# Schmidt decomposition of a Gaussian joint spectral amplitude

In parametric down-conversion, a medium with a second-order nonlinearity converts a pump photon into two photons, called signal and idler. Detecting the idler announces, or *heralds*, the signal. If the frequencies of the two photons are entangled, the heralded photon is in a statistical mixture of wave packets. The Schmidt decomposition gives these wave packets and their probabilities. For a Gaussian two-photon amplitude, both follow in closed form from the pump bandwidth, the length of the medium and three group velocities.

## 1. Premises and conventions

The subscripts $p$, $s$ and $i$ label pump, signal and idler, and the imaginary unit is written $\mathrm i$. All frequencies are angular frequencies. Each field has a carrier frequency $\omega_{j0}$, with $\omega_{p0}=\omega_{s0}+\omega_{i0}$, and a detuning $\nu_j=\omega_j-\omega_{j0}$. A forward wave varies as $e^{\mathrm i(kz-\omega t)}$. We write $\operatorname{sinc}x=(\sin x)/x$, and integrals without limits run over the whole real axis.

The derivation rests on seven premises.

1. **Modes.** The three fields travel along $z$, each in a single transverse mode. Signal and idler have orthogonal polarisations, so their creation operators $\hat a_s^\dagger$ and $\hat a_i^\dagger$ describe distinguishable photons, with $[\hat a_j(\nu),\hat a_l^\dagger(\nu')]=\delta_{jl}\,\delta(\nu-\nu')$.
2. **Medium.** The medium is uniform and lossless and occupies $-L/2\le z\le L/2$. The nonlinear coupling, including the normalisation factors of the fields, is independent of frequency. The spectra are narrow compared with the carriers, and the detunings are allowed to run over all real values.
3. **Weak pumping.** The pump is a classical, undepleted wave. The state is calculated to first order in the coupling, so it contains at most one pair.
4. **Pump spectrum.** At the centre of the medium the pump has the real spectral amplitude $\alpha(\nu_p)=\exp(-\nu_p^2/\sigma^2)$, which means that it carries no chirp.
5. **Dispersion.** The wave numbers are linear in the detunings, $k_j=k_{j0}+k_j'\nu_j$, and the carriers are phase matched, $k_{p0}=k_{s0}+k_{i0}$. Here $k_j'=dk_j/d\omega$ is the inverse group velocity, and $k_s'\ne k_i'$.
6. **Gaussian phase matching.** The function $\operatorname{sinc}x$ is replaced by the Gaussian $e^{-\gamma x^2}$ that has the same height and the same width at half height.
7. **Heralding.** The idler detector has an efficiency independent of frequency. It resolves neither the frequency nor the arrival time of the photon within a pulse.

The pump power spectrum is $\alpha^2=\exp(-2\nu_p^2/\sigma^2)$. It falls to one half at $\nu_p^2=\sigma^2(\ln2)/2$, so its full width at half maximum (FWHM) is

$$\Delta\omega_p=\sigma\sqrt{2\ln2}. \tag{1}$$

## 2. The joint spectral amplitude

In the interaction picture, the Hamiltonian that creates pairs is

$$\hat H(t)\propto\int_{-L/2}^{L/2}dz\;E_p^{(+)}(z,t)\,\hat E_s^{(-)}(z,t)\,\hat E_i^{(-)}(z,t)+\text{h.c.},$$

where h.c. is the Hermitian conjugate and the fields are

$$E_p^{(+)}\propto\int d\nu_p\,\alpha(\nu_p)\,e^{\mathrm i(k_pz-\omega_pt)},\qquad \hat E_j^{(-)}\propto\int d\nu_j\,\hat a_j^\dagger(\nu_j)\,e^{-\mathrm i(k_jz-\omega_jt)}.$$

By premise 3, the state after the pulse is the vacuum $|0\rangle$ plus the term $-(\mathrm i/\hbar)\int dt\,\hat H(t)|0\rangle$. The conjugate part of $\hat H$ contains annihilation operators and gives zero on the vacuum. In the remaining part, the integrals over time and position can be done separately.

The time integral is

$$\int dt\;e^{-\mathrm i(\omega_p-\omega_s-\omega_i)t}=2\pi\,\delta(\nu_p-\nu_s-\nu_i).$$

It expresses energy conservation and sets $\nu_p=\nu_s+\nu_i$. With the wave-number mismatch $\Delta k=k_p-k_s-k_i$, the position integral is

$$\int_{-L/2}^{L/2}dz\;e^{\mathrm i\Delta k\,z}=L\operatorname{sinc}\frac{\Delta k\,L}{2}.$$

It is real because the origin lies at the centre of the medium. A detected idler excludes the vacuum term, so the state of interest is the pair term, normalised to one:

$$|\Psi\rangle=\iint d\nu_s\,d\nu_i\;f(\nu_s,\nu_i)\,\hat a_s^\dagger(\nu_s)\,\hat a_i^\dagger(\nu_i)|0\rangle,$$

$$f(\nu_s,\nu_i)\propto\alpha(\nu_s+\nu_i)\operatorname{sinc}\frac{\Delta k\,L}{2},\qquad\iint|f|^2\,d\nu_s\,d\nu_i=1. \tag{2}$$

The function $f$ is the **joint spectral amplitude**. Its squared modulus is the joint probability density of the two detunings.

Under premise 5 the carrier wave numbers cancel in $\Delta k$. Inserting $\nu_p=\nu_s+\nu_i$ leaves

$$\Delta k\,L=\tau_s\nu_s+\tau_i\nu_i,\qquad \tau_s=L(k_p'-k_s'),\quad\tau_i=L(k_p'-k_i'). \tag{3}$$

Since $Lk_j'$ is the time a pulse takes to cross the medium, each $\tau_j$ is a walk-off time: the transit time of the pump minus that of photon $j$.

## 3. Reduction to a Gaussian

The function $\operatorname{sinc}x$ falls to one half at the positive root $x_h$ of $\sin x=x/2$, which is $x_h=$ 1.895. Premise 6 demands $e^{-\gamma x_h^2}=1/2$, and hence $\gamma=(\ln2)/x_h^2=$ 0.193. With $x=\Delta k\,L/2$, equations (2) and (3) give

$$f\propto\exp\left[-\frac{(\nu_s+\nu_i)^2}{\sigma^2}-\frac{\gamma}{4}(\tau_s\nu_s+\tau_i\nu_i)^2\right]. \tag{4}$$

Define the dimensionless walk-offs

$$\xi_s=\frac{\sqrt\gamma\,\sigma\tau_s}{2},\qquad\xi_i=\frac{\sqrt\gamma\,\sigma\tau_i}{2}. \tag{5}$$

The exponent of (4) is then $-[(\nu_s+\nu_i)^2+(\xi_s\nu_s+\xi_i\nu_i)^2]/\sigma^2$. Multiplying out the squares gives

$$f=N\exp\left(-A\nu_s^2-B\nu_i^2-2C\nu_s\nu_i\right), \tag{6}$$

$$A=\frac{1+\xi_s^2}{\sigma^2},\qquad B=\frac{1+\xi_i^2}{\sigma^2},\qquad C=\frac{1+\xi_s\xi_i}{\sigma^2}. \tag{7}$$

The determinant of this quadratic form is

$$D=AB-C^2=\frac{\xi_s^2+\xi_i^2-2\xi_s\xi_i}{\sigma^4}=\frac{(\xi_s-\xi_i)^2}{\sigma^4}. \tag{8}$$

It is positive because $k_s'\ne k_i'$, so the amplitude decays in every direction of the frequency plane and can be normalised. The two-dimensional Gaussian integral gives $\iint f^2\,d\nu_s\,d\nu_i=N^2\pi/(2\sqrt D)$, so $N^2=2\sqrt D/\pi$.

## 4. Schmidt modes, Schmidt number and purity

Schmidt's theorem is the singular value decomposition for functions of two variables. It states that a normalised, square-integrable amplitude can be written as

$$f(\nu_s,\nu_i)=\sum_{n=0}^\infty\sqrt{\lambda_n}\;g_n(\nu_s)\,h_n(\nu_i),\qquad\lambda_n\ge0,\quad\sum_n\lambda_n=1, \tag{9}$$

where the $g_n$ are orthonormal and so are the $h_n$. These functions are the **Schmidt modes**, and the $\lambda_n$ are the **Schmidt weights**. The weights are unique apart from their order, so any expansion of this form that we find gives the right ones.

Let $|g_n\rangle=\int d\nu\,g_n(\nu)\,\hat a_s^\dagger(\nu)|0\rangle$ be one signal photon in the wave packet $g_n$, and define $|h_n\rangle$ likewise for the idler. The pair state becomes $|\Psi\rangle=\sum_n\sqrt{\lambda_n}\,|g_n\rangle|h_n\rangle$.

By premise 7, the detector responds equally to every idler mode. The state of the heralded signal is therefore the partial trace over the idler. Orthonormality of the $h_n$ removes all cross terms:

$$\hat\rho_s=\operatorname{Tr}_i|\Psi\rangle\langle\Psi|=\sum_n\lambda_n|g_n\rangle\langle g_n|.$$

The heralded photon thus occupies the wave packet $g_n$ with probability $\lambda_n$. Its **purity** $P$ and the **Schmidt number** $K$ are defined by

$$P=\operatorname{Tr}\hat\rho_s^2=\sum_n\lambda_n^2,\qquad K=\frac{1}{\sum_n\lambda_n^2},\qquad\text{so that}\quad P=\frac1K. \tag{10}$$

If $m$ weights are equal and the others vanish, then $K=m$, so $K$ counts the effective number of modes. Because $\lambda_n^2\le\lambda_n$, we have $K\ge1$. Equality requires a single weight equal to one, which by (9) means that $f$ is a product of a signal function and an idler function. Tracing over the signal gives an idler state with the same eigenvalues $\lambda_n$, so the two photons have the same purity.

The purity sets the quality of two-photon interference. Let two photons of equal polarisation, in wave packets $g_m$ and $g_n$, enter the two ports of a lossless balanced beam splitter with no relative delay. By the Hong–Ou–Mandel formula, they leave through different ports with probability $(1-|\langle g_m|g_n\rangle|^2)/2=(1-\delta_{mn})/2$. For two identical, independent heralded sources we average with the weights $\lambda_m\lambda_n$ and obtain the coincidence probability

$$p_c=\frac{1-P}{2}. \tag{11}$$

## 5. Mehler's formula

The Schmidt modes of a Gaussian are built from the Hermite functions

$$\psi_n(x)=\frac{H_n(x)\,e^{-x^2/2}}{\sqrt{2^n\,n!\,\sqrt\pi}},$$

which form a complete orthonormal set on the real axis. The Hermite polynomials $H_n$ have the generating function $\sum_nH_n(x)\,t^n/n!=e^{2xt-t^2}$. Multiplying it by $\pi^{-1/4}e^{-x^2/2}$ gives

$$G(x,t)=\sum_n\sqrt{\frac{2^n}{n!}}\;t^n\,\psi_n(x)=\pi^{-1/4}\exp\left(-\frac{x^2}{2}+2xt-t^2\right). \tag{12}$$

For a real number $\mu$ with $|\mu|<1$, consider the kernel

$$M(x,y)=\frac{1}{\sqrt{\pi(1-\mu^2)}}\exp\left[-\frac{(1+\mu^2)(x^2+y^2)-4xy\mu}{2(1-\mu^2)}\right]. \tag{13}$$

To find how it acts on all the $\psi_n$ at once, we integrate it against $G(y,t)$. In the product $M(x,y)\,G(y,t)$, the coefficient of $y^2$ in the exponent is

$$-\frac{1+\mu^2}{2(1-\mu^2)}-\frac12=-\frac{1}{1-\mu^2},$$

and the coefficient of $y$ is $2\mu x/(1-\mu^2)+2t$. Completing the square in $y$ turns the whole exponent into

$$-\frac{\left[y-\mu x-(1-\mu^2)t\right]^2}{1-\mu^2}-\frac{x^2}{2}+2\mu xt-\mu^2t^2.$$

The first term integrates over $y$ to $\sqrt{\pi(1-\mu^2)}$, which cancels the prefactor of $M$. The other three terms are the exponent of (12) with $t$ replaced by $\mu t$. Hence

$$\int M(x,y)\,G(y,t)\,dy=G(x,\mu t).$$

The series (12) converges in the mean square, and $M$ is square integrable in $y$, so the integral may be taken term by term. Comparing the coefficients of $t^n$ gives

$$\int M(x,y)\,\psi_n(y)\,dy=\mu^n\,\psi_n(x).$$

At fixed $x$, the left side is the $n$th expansion coefficient of $M(x,y)$ in the complete set $\psi_n(y)$. It follows that $M(x,y)=\sum_n\mu^n\psi_n(x)\psi_n(y)$. Finally, the identity

$$(1+\mu^2)(x^2+y^2)-4xy\mu=\frac{1}{2}\left[(1-\mu)^2(x+y)^2+(1+\mu)^2(x-y)^2\right]$$

expresses the exponent of (13) through the sum and the difference of the variables. The result is **Mehler's formula**:

$$\sum_{n=0}^\infty\mu^n\psi_n(x)\psi_n(y)=\frac{1}{\sqrt{\pi(1-\mu^2)}}\exp\left[-\frac{1-\mu}{1+\mu}\,\frac{(x+y)^2}{4}-\frac{1+\mu}{1-\mu}\,\frac{(x-y)^2}{4}\right]. \tag{14}$$

## 6. The double Gaussian

Take an amplitude with a width $a>0$ in the sum of its variables and a width $b>0$ in their difference, the widths being defined by

$$F(u,v)=\sqrt{\frac{2}{\pi ab}}\;\exp\left[-\frac{(u+v)^2}{2a^2}-\frac{(u-v)^2}{2b^2}\right]. \tag{15}$$

This function is normalised. Changing to the variables $u+v$ and $u-v$ brings a Jacobian of $1/2$, and the two Gaussian integrals in $F^2$ give $a\sqrt\pi$ and $b\sqrt\pi$.

Put $x=u/w$ and $y=v/w$ in (14), with a scale $w$ still to be found. The exponents of (14) and (15) agree if

$$\frac{1-\mu}{1+\mu}\,\frac{1}{4w^2}=\frac{1}{2a^2},\qquad\frac{1+\mu}{1-\mu}\,\frac{1}{4w^2}=\frac{1}{2b^2}.$$

The product of these two equations eliminates $\mu$ and gives $4w^4=a^2b^2$. Their ratio eliminates $w$ and gives $(1+\mu)/(1-\mu)=a/b$, where the positive root is taken because $|\mu|<1$. Therefore

$$w=\sqrt{\frac{ab}{2}},\qquad\mu=\frac{a-b}{a+b}. \tag{16}$$

For positive widths, this $\mu$ does satisfy $|\mu|<1$. The functions $\phi_n(u)=w^{-1/2}\psi_n(u/w)$ are orthonormal in $u$. Multiplying (14) by $\sqrt{1-\mu^2}/w$ turns its prefactor into $1/(w\sqrt\pi)=\sqrt{2/(\pi ab)}$, which is the prefactor of (15). Thus

$$F(u,v)=\sqrt{1-\mu^2}\,\sum_{n=0}^\infty\mu^n\,\phi_n(u)\,\phi_n(v). \tag{17}$$

If $\mu$ is negative, we absorb the sign $(-1)^n$ into the second mode of each pair, which leaves those modes orthonormal. Equation (17) then has the Schmidt form (9), with the weights

$$\boxed{\lambda_n=(1-\mu^2)\,\mu^{2n}.} \tag{18}$$

They form a geometric series whose sum is one. The sum of their squares is another geometric series:

$$P=(1-\mu^2)^2\sum_n\mu^{4n}=\frac{(1-\mu^2)^2}{1-\mu^4}=\frac{1-\mu^2}{1+\mu^2}.$$

Inserting $\mu$ from (16) gives

$$\boxed{K=\frac1P=\frac{(a+b)^2+(a-b)^2}{(a+b)^2-(a-b)^2}=\frac{a^2+b^2}{2ab}.} \tag{19}$$

The weights depend on the widths through the ratio $a/b$, while the product $ab$ sets the scale of the modes. Since $K-1=(a-b)^2/(2ab)$, the amplitude factorises when $a=b$ and is entangled otherwise. Solving $K=(1+\mu^2)/(1-\mu^2)$ for $\mu^2$ shows that the Schmidt number fixes the whole set of weights:

$$\mu^2=\frac{K-1}{K+1},\qquad\lambda_0=\frac{2}{K+1}.$$

## 7. The general Gaussian amplitude

In (15) the coefficients of $u^2$ and $v^2$ are equal, whereas in (6) $A$ and $B$ may differ. We remove the difference by rescaling each frequency axis separately:

$$u=\sqrt A\,\nu_s,\qquad v=\sqrt B\,\nu_i,\qquad r=\frac{C}{\sqrt{AB}}.$$

Because $D>0$, we have $|r|<1$. The quadratic form in (6) becomes

$$u^2+v^2+2ruv=\frac{1+r}{2}\,(u+v)^2+\frac{1-r}{2}\,(u-v)^2.$$

This is the form in (15), with the dimensionless widths

$$a=\frac{1}{\sqrt{1+r}},\qquad b=\frac{1}{\sqrt{1-r}}.$$

The prefactors also agree, and $f(\nu_s,\nu_i)=(AB)^{1/4}F(u,v)$. The functions $A^{1/4}\phi_n(\sqrt A\,\nu_s)$ are orthonormal in $\nu_s$, and the functions $B^{1/4}\phi_n(\sqrt B\,\nu_i)$ are orthonormal in $\nu_i$. The rescaling therefore changes the widths of the modes and leaves the weights (18) as they are.

With $a^2+b^2=2/(1-r^2)$ and $ab=1/\sqrt{1-r^2}$, equations (16) and (19) give

$$K=\frac{1}{\sqrt{1-r^2}}=\sqrt{\frac{AB}{D}},\qquad\mu=-\frac{r}{1+\sqrt{1-r^2}},\qquad w^2=\frac K2. \tag{20}$$

In the original frequencies, the decomposition reads

$$f(\nu_s,\nu_i)=\sqrt{\frac{1-\mu^2}{w_sw_i}}\;\sum_{n=0}^\infty\mu^n\,\psi_n\!\left(\frac{\nu_s}{w_s}\right)\psi_n\!\left(\frac{\nu_i}{w_i}\right), \tag{21}$$

$$w_s=\sqrt{\frac{K}{2A}},\qquad w_i=\sqrt{\frac{K}{2B}}. \tag{22}$$

The parameter $r$ has a statistical meaning. By (6), $f^2$ is a bivariate normal distribution. Inverting its quadratic form gives the variances $\frac{1}{4}B/D=\frac{1}{4}K^2/A$ for the signal and $\frac{1}{4}A/D=\frac{1}{4}K^2/B$ for the idler, and the covariance $-\frac{1}{4}C/D$. The correlation coefficient of the two frequencies is therefore $-r$. For this real Gaussian amplitude, uncorrelated frequencies and a pure heralded photon are the same condition.

The FWHM of a normal distribution is $\sqrt{8\ln2}$ times its standard deviation, so the spectra of the individual photons have the widths

$$\Delta\omega_s=K\sqrt{\frac{2\ln2}{A}},\qquad\Delta\omega_i=K\sqrt{\frac{2\ln2}{B}}. \tag{23}$$

## 8. The condition for a single Schmidt mode

Substituting (7) and (8) into (20), and using $AB=D+C^2$, expresses the Schmidt number through the source parameters:

$$K^2=\frac{(1+\xi_s^2)(1+\xi_i^2)}{(\xi_s-\xi_i)^2}=1+\left(\frac{1+\xi_s\xi_i}{\xi_s-\xi_i}\right)^2. \tag{24}$$

Hence $K=1$ is equivalent to $1+\xi_s\xi_i=0$. Multiplying this equation by $4/\sigma^2$ and using (3) and (5) gives

$$\boxed{\frac{4}{\sigma^2}+\gamma L^2\,(k_p'-k_s')(k_p'-k_i')=0.} \tag{25}$$

At this point the term in $\nu_s\nu_i$ contributed by the pump cancels the one contributed by phase matching. Equations (21) to (25) hold under premises 1 to 7.

The first term of (25) is positive, so the two brackets must have opposite signs. The inverse group velocity of the pump must lie strictly between those of signal and idler: one photon runs ahead of the pump and the other falls behind. If that is so, (25) fixes the product $\sigma L$.

**Symmetric matching** means $\tau_s=-\tau_i$. Equation (4) is then a double Gaussian in the detunings themselves, with $a=\sigma/\sqrt2$ and $b=\sqrt{2/\gamma}\,/|\tau_i|$. The condition $a=b$ becomes $\gamma\,(\sigma\tau_i/2)^2=1$, in agreement with (25).

**Asymmetric matching** means that one photon travels at the group velocity of the pump. We take it to be the signal, so that $k_s'=k_p'$ and $\xi_s=0$. The left side of (25) then equals $4/\sigma^2$, and the condition has no solution at finite bandwidth. Equations (7) and (24) give instead

$$r=\frac{1}{\sqrt{1+\xi_i^2}},\qquad K=\sqrt{1+\frac{1}{\xi_i^2}},\qquad P=\frac{|\xi_i|}{\sqrt{1+\xi_i^2}}. \tag{26}$$

The purity rises monotonically with $\sigma L$ and tends to one as $|\xi_i|\to\infty$. The widths (23) become

$$\Delta\omega_s=K\,\Delta\omega_p,\qquad\Delta\omega_i=\frac{\Delta\omega_p}{|\xi_i|}. \tag{27}$$

These widths explain the limit. Phase matching confines the idler to a band much narrower than the pump spectrum. Across that band the pump factor $\alpha(\nu_s+\nu_i)$ tends to $\alpha(\nu_s)$, and the amplitude tends to a product.

Inverting the last relation in (26) gives the length at which the purity reaches a target value $P_t$:

$$L_t=\frac{2}{\sqrt\gamma\,\sigma\,|k_p'-k_i'|}\;\frac{P_t}{\sqrt{1-P_t^2}}. \tag{28}$$

## 9. Asymmetric matching without the Gaussian replacement

For asymmetric matching, the effect of premise 6 on the purity can be calculated in closed form. Keep the other six premises and return to (2), which now reads

$$f\propto\exp\left[-\frac{(\nu_s+\nu_i)^2}{\sigma^2}\right]\operatorname{sinc}\frac{\tau_i\nu_i}{2}.$$

The two photons have the same purity, so we may use the idler density matrix $\rho_i(\nu,\nu')=\int f(\nu_s,\nu)\,f(\nu_s,\nu')\,d\nu_s$. The identity

$$(\nu_s+\nu)^2+(\nu_s+\nu')^2=2\left(\nu_s+\frac{\nu+\nu'}{2}\right)^2+\frac{(\nu-\nu')^2}{2}$$

shows that the integral over $\nu_s$ gives a constant times $\exp[-(\nu-\nu')^2/(2\sigma^2)]$. The constant follows from unit trace and $\int\operatorname{sinc}^2(\tau_i\nu/2)\,d\nu=2\pi/|\tau_i|$. The purity is the integral of $\rho_i^2$ over both arguments:

$$P_{\rm sinc}=\iint S(\nu)\,S(\nu')\,e^{-(\nu-\nu')^2/\sigma^2}\,d\nu\,d\nu',\qquad S(\nu)=\frac{|\tau_i|}{2\pi}\operatorname{sinc}^2\frac{\tau_i\nu}{2}.$$

The two frequency integrals separate when we insert the Fourier representation

$$e^{-(\nu-\nu')^2/\sigma^2}=\frac{\sigma}{2\sqrt\pi}\int e^{-\sigma^2t^2/4}\,e^{\mathrm i(\nu-\nu')t}\,dt.$$

Each of them is then a Fourier transform of $S$. The sinc function is the transform of a rectangle of duration $|\tau_i|$. By the convolution theorem, the transform of $S$ is the overlap of two such rectangles, normalised to one at $t=0$. This overlap is $1-|t|/|\tau_i|$ for $|t|<|\tau_i|$ and zero elsewhere. With $y=|t|/|\tau_i|$ and $\eta=\sigma|\tau_i|/2$, we obtain

$$P_{\rm sinc}=\frac{2\eta}{\sqrt\pi}\int_0^1(1-y)^2\,e^{-\eta^2y^2}\,dy.$$

Expanding $(1-y)^2$ leaves the combination $J_0-2J_1+J_2$ of the integrals $J_m=\int_0^1y^me^{-\eta^2y^2}dy$. The first is an error function, the second is elementary, and the third follows from integration by parts:

$$J_0=\frac{\sqrt\pi\operatorname{erf}\eta}{2\eta},\qquad J_1=\frac{1-e^{-\eta^2}}{2\eta^2},\qquad J_2=\frac{J_0-e^{-\eta^2}}{2\eta^2}.$$

Collecting the terms gives

$$P_{\rm sinc}=\left(1+\frac{1}{2\eta^2}\right)\operatorname{erf}\eta-\frac{2-e^{-\eta^2}}{\sqrt\pi\,\eta}. \tag{29}$$

Since $|\xi_i|=\sqrt\gamma\,\eta$, the leading terms of (26) and (29) at large $\eta$ are

$$1-P\simeq\frac{1}{2\gamma\eta^2},\qquad1-P_{\rm sinc}\simeq\frac{2}{\sqrt\pi\,\eta}. \tag{30}$$

Both purities tend to one. The deficit falls as $1/L^2$ for the Gaussian and as $1/L$ for the sinc function, so premise 6 overestimates the purity of a sufficiently long, asymmetrically matched source.

## 10. Numerical illustration: asymmetric matching with a 415 nm pump

A model crystal stands in for potassium dihydrogen phosphate (KDP) pumped at the vacuum wavelength $\Lambda_p=$ 415 nm. Its parameters are assumed, so the results belong to the model and are not data on KDP. We assume that it is phase matched for signal and idler carriers of equal frequency, at 830 nm, and that $k_s'=k_p'$. In terms of the group indices $n_{g,j}=ck_j'$, where $c$ is the speed of light in vacuum, the remaining inputs are these:

| Assumed parameter | Value |
|---|---|
| Crystal length $L$ | 5 mm |
| Group-index difference $n_{g,p}-n_{g,i}$ | 0.04 |
| FWHM of the pump power spectrum, $\Delta\Lambda_p$ | 4 nm |

**Source parameters.** Widths in wavelength and in frequency are converted with the linear relation $\Delta\omega=2\pi c\,\Delta\Lambda/\Lambda^2$, taken at the carrier. The pump has $\Delta\omega_p=$ 43.7 rad/ps, and (1) gives $\sigma=$ 37.2 rad/ps. The idler walk-off time is $\tau_i=L(n_{g,p}-n_{g,i})/c=$ 667 fs. From (5), $\xi_i=$ 5.44, while $\xi_s=0$.

**Decomposition.** Equation (26) gives $r=$ 0.181, so the two frequencies are anticorrelated. The rescaled widths are $a=$ 0.920 and $b=$ 1.105. Equations (16) and (19) then give $\mu=$ −0.0911, a Schmidt number $K=$ 1.017 and a purity $P=$ 0.984. The first three weights (18) are:

| Mode $n$ | Weight $\lambda_n$ |
|---|---|
| 0 | 0.9917 |
| 1 | 0.00823 |
| 2 | 6.83 × 10⁻⁵ |

**Spectra.** The modes in (21) have the scales $w_s=$ 26.5 rad/ps and $w_i=$ 4.79 rad/ps. By (27), the signal spectrum has a FWHM of 16.3 nm and the idler spectrum a FWHM of 2.94 nm. The two photons thus have unequal bandwidths, although a single pair of modes carries almost all the weight.

**Interference.** For two such sources, (11) gives a coincidence probability of 0.82 percent with Gaussian phase matching. With the sinc function retained, $\eta=$ 12.4 and (29) gives $P_{\rm sinc}=$ 0.912. The coincidence probability is then 4.4 percent.

**Length for a target purity.** At the same pump bandwidth, a target $P_t=$ 0.99 requires a length of 6.45 mm according to the Gaussian result (28). Solving (29) for the same target gives $\eta=$ 112, so the model crystal with sinc phase matching needs the greater length of 45.3 mm.

The plot below shows the purity deficit $1-P$ from (26) and (29) against the crystal length on logarithmic axes, with $\Delta\Lambda_p=$ 4 nm and $n_{g,p}-n_{g,i}=$ 0.04 held fixed. The two curves lie close together for short crystals and then separate, the deficit falling as $1/L^2$ for the Gaussian and as $1/L$ for the sinc function, as in (30). They therefore reach the target deficit of 0.01 at lengths that differ by a factor of 7.0.

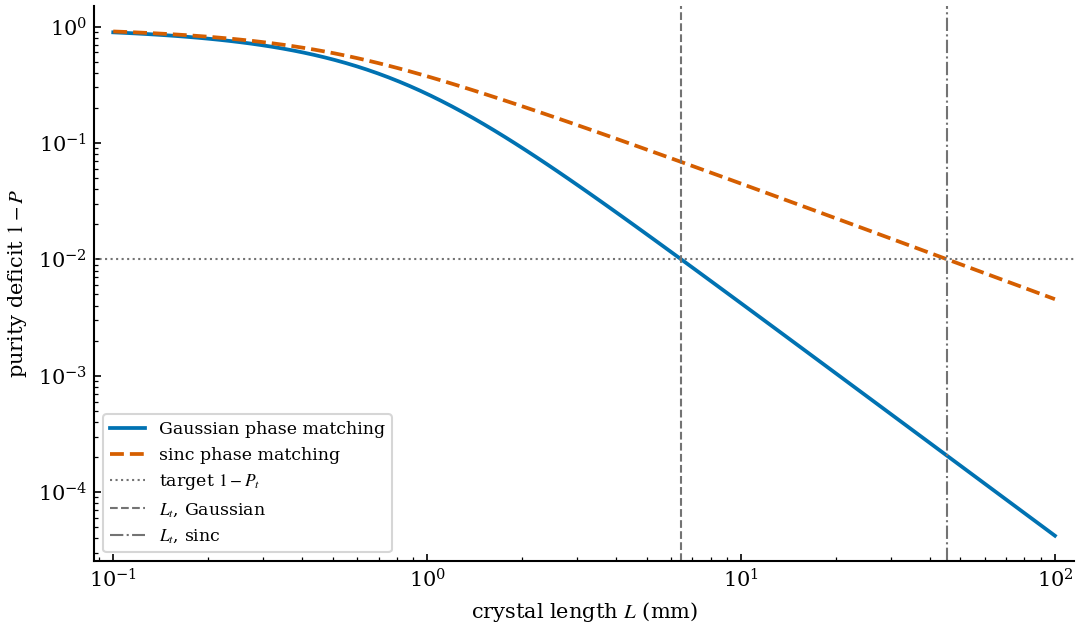

